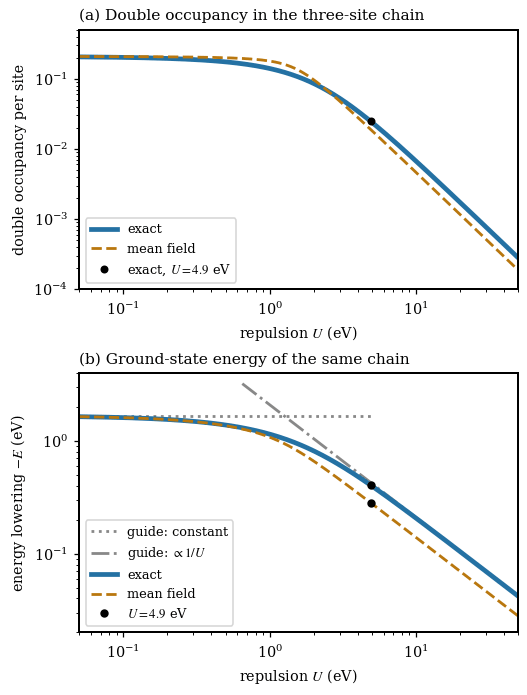

**Need.** A model chain has three sites and three electrons. Its hopping energy $t$ is fixed but not labelled on the plots; the on-site repulsion $U$ can be set. Choose $U$ so that

- double occupancy stays below 0.01 per site;
- the ground state lies at least 0.15 eV below the state with three parallel spins. That state has $E=0$, because the Pauli principle blocks every hop, so this gap is the $-E$ of panel (b).

**Find $t$ first.** The bend in panel (b) contains it. At small $U$ the electrons fill the chain's orbitals and $-E\to2\sqrt2\,t$. At large $U$ they gain energy only through brief hops onto occupied neighbours, and $-E\to6t^2/U$. These limits are the two grey guides. Setting them equal gives their meeting point $U_\times$, and hence

$$t=\frac{\sqrt2}{3}\,U_\times .$$

Read $U_\times$ on the horizontal axis, remembering that it is logarithmic. You should get $U_\times\approx1.25$ eV, so $t\approx0.59$ eV. The height of the dotted line gives a second check.

**Turn the needs into limits.** The slope $dE/dU$ is the total double occupancy, so on the steep branch each site has $d\approx2t^2/U^2$. With $t=0.59$ eV:

- $0.70/U^2<0.01$ requires $U>8.4$ eV;
- $2.09/U>0.15$ requires $U<13.9$ eV.

**Choice: $U=11$ eV.** This gives $d\approx0.006$ and an energy gap of about 0.19 eV. The setting can drift by 2.5 eV either way and still meet both needs. It also tolerates an error in the hopping: any $t$ from 0.53 to 0.77 eV still meets both needs.

**Choose the right curve.** In panel (a), find where the dashed line reaches $10^{-2}$, then go straight up to the blue one. A chain set there would break the first requirement. Mean field freezes the spins into an up–down–up pattern, while the exact state also lets neighbours exchange spins, which brings more virtual hops and, with them, more double occupancy.

The calculation behind this needed 0.18 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
